# Sign of the rotational strength: a wrong attempt and its repair

## Model and conventions

We model the antisymmetric C=C=C stretch of one enantiomer of 2,3-pentadiene as a harmonic oscillator with coordinate $x$, momentum $p$, mass $M$, angular frequency $\omega_0$ and real wavefunctions. Its electric and magnetic dipoles are assumed to be

$$\boldsymbol\mu=qx\,\mathbf u,\qquad \mathbf m=\frac{q\ell}{M}\,p\,\mathbf u,$$

with effective charge $q$, signed length $\ell$ and molecule-fixed unit vector $\mathbf u$. Writing $A_{jk}=\langle j|A|k\rangle$,

$$x_{01}=x_{10}=\sqrt{\frac{\hbar}{2M\omega_0}},\qquad p_{10}=-p_{01}=i\sqrt{\frac{\hbar M\omega_0}{2}}.$$

The dipole strength is $D=|\boldsymbol\mu_{10}|^2=\hbar q^2/(2M\omega_0)$. The dissymmetry factor is $g=\Delta\epsilon/\epsilon$, where $\Delta\epsilon=\epsilon_L-\epsilon_R$ and $\epsilon$ is the mean of these decadic molar absorption coefficients. Formulas are in SI. The sample is dilute, isotropic and in its ground state, with refractive index one.

## The wrong attempt

**This attempt is wrong.** Write the rotational strength as

$$R'=\operatorname{Im}(\boldsymbol\mu_{01}\cdot\mathbf m_{01}).\tag{1}$$

Inserting $x_{01}$ and $p_{01}$ gives

$$R'=-\frac{\hbar q^2\ell}{2M},\qquad g'=\frac{4R'}{cD}=-\frac{4\omega_0\ell}{c}\qquad\textbf{(wrong)}.$$

## The symptom

Replace $|1\rangle$ by $e^{i\chi}|1\rangle$, which is the same physical state. Both factors in (1) gain $e^{i\chi}$, so

$$R'(\chi)=R'(0)\cos2\chi .$$

The predicted circular dichroism vanishes at $\chi=\pi/4$ and reverses at $\chi=\pi/2$. A quantity that depends on an arbitrary phase is not an observable.

## The faulty line

Line (1) has $\langle0|\mathbf m|1\rangle$ in place of $\langle1|\mathbf m|0\rangle$. Interference multiplies one amplitude by the *conjugate* of the other, giving $\boldsymbol\mu_{10}^*\cdot\mathbf m_{10}=\boldsymbol\mu_{01}\cdot\mathbf m_{10}$, in which $\chi$ cancels. For real wavefunctions the Hermitian operator $\mathbf m$ has imaginary elements, so $\mathbf m_{01}=-\mathbf m_{10}$: the swap flips the sign.

## The mended derivation

Take $\mathbf E=\operatorname{Re}[E_0\,\mathbf e\,e^{i(kZ-\omega t)}]$ with $\mathbf e=(\hat{\mathbf X}\pm i\hat{\mathbf Y})/\sqrt2$. The upper sign denotes left circular light (positive helicity). Since $\hat{\mathbf Z}\times\mathbf e=\mp i\mathbf e$, the magnetic amplitude is $\mp iE_0\mathbf e/c$. The interaction $-\boldsymbol\mu\cdot\mathbf E-\mathbf m\cdot\mathbf B$ therefore has the absorption element $-E_0V/2$, where

$$V=\mathbf e\cdot\left(\boldsymbol\mu_{10}\mp\frac{i}{c}\,\mathbf m_{10}\right).$$

The E1–E2 interference involves a third-rank orientational average. This is proportional to the Levi-Civita tensor and vanishes on contraction with the symmetric quadrupole tensor.

For a molecule-fixed vector $\mathbf v$, the average of $|\mathbf e\cdot\mathbf v|^2$ is $|\mathbf v|^2/3$. To first order in $\mathbf m$, using $\operatorname{Re}(-iz)=\operatorname{Im}z$,

$$\overline{|V|^2}=\frac13\left(D\pm\frac{2R}{c}\right),\qquad \boxed{R=\operatorname{Im}(\boldsymbol\mu_{01}\cdot\mathbf m_{10})}.$$

For weak fields, Fermi's golden rule gives the cross-section $\pi\omega\overline{|V|^2}\,\delta(\omega-\omega_0)/(\varepsilon_0\hbar c)$. Multiplying by $N_A/\ln10$ and integrating over the band yields

$$D=K\int\epsilon\,\frac{d\omega}{\omega},\qquad \frac Rc=\frac K4\int\Delta\epsilon\,\frac{d\omega}{\omega},\qquad K=\frac{3\varepsilon_0\hbar c\ln10}{\pi N_A}.$$

In Gaussian units $R/c$ becomes $R$. With $\epsilon$ in L mol⁻¹ cm⁻¹ and strengths in esu² cm², the prefactors $K$ and $K/4$ are 9.186 × 10⁻³⁹ and 2.296 × 10⁻³⁹.

For a line shape common to both polarisations,

$$\boxed{g=\frac{4R}{cD}}.$$

The model thus has $R=+\hbar q^2\ell/(2M)$ and $g=+4\omega_0\ell/c$.

## Size of the error

Assume a wavenumber $\omega_0/(2\pi c)$ of 2000 cm⁻¹, $M$ = 12 amu, $q$ = 0.3 elementary charges and $\ell$ = +0.1 Å. The results belong to this model, not to the real molecule. Both calculations have $D$ = 1.46 × 10⁻³⁹ esu² cm².

| Quantity | Wrong | Mended |
|---|---|---|
| $R$ (Gaussian), esu² cm² | −1.83 × 10⁻⁴⁴ | 1.83 × 10⁻⁴⁴ |
| $\int\Delta\epsilon\,d\omega/\omega$, L mol⁻¹ cm⁻¹ | −7.98 × 10⁻⁶ | 7.98 × 10⁻⁶ |
| $g$ | −5.03 × 10⁻⁵ | 5.03 × 10⁻⁵ |

The error is $g'-g=-2g$ = −1.01 × 10⁻⁴, twice the signal in magnitude. Because $\boldsymbol\mu$ is polar and $\mathbf m$ axial, the mirror-image molecule has rotational strength $-R$. The slip therefore predicts the band of the opposite enantiomer and reverses a configuration assigned from its sign.

The phase $\chi$ of $|1\rangle$ runs from $0$ to $\pi$ in the plot of both dissymmetry factors, with the wavenumber fixed at 2000 cm⁻¹ and $\ell$ at +0.1 Å. The mended $g$ stays at 5.03 × 10⁻⁵, while the wrong $g'(\chi)=-g\cos2\chi$ passes through zero at $\chi=\pi/4$ and $3\pi/4$ and meets the correct value only at $\chi=\pi/2$. For real wavefunctions, $\chi=0$ or $\pi$, it falls exactly on the value of the opposite enantiomer.

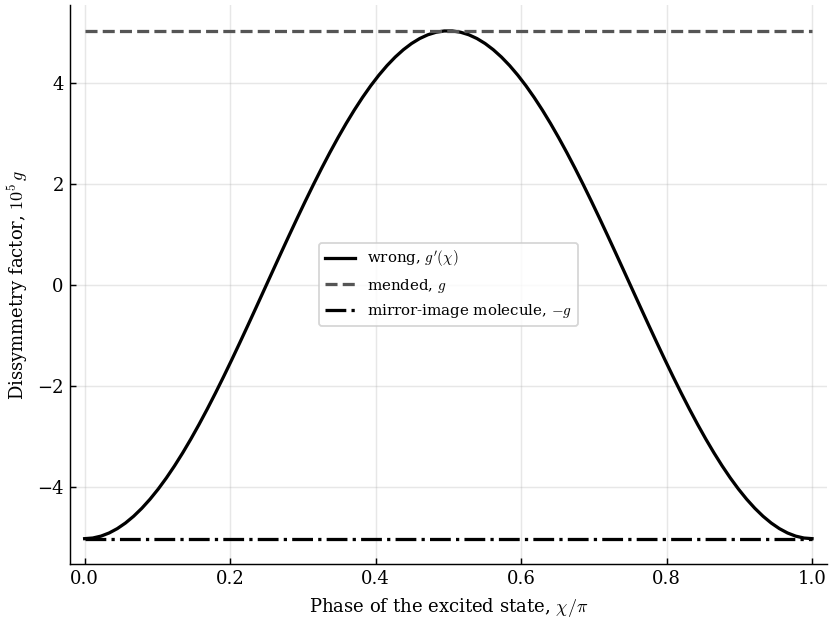

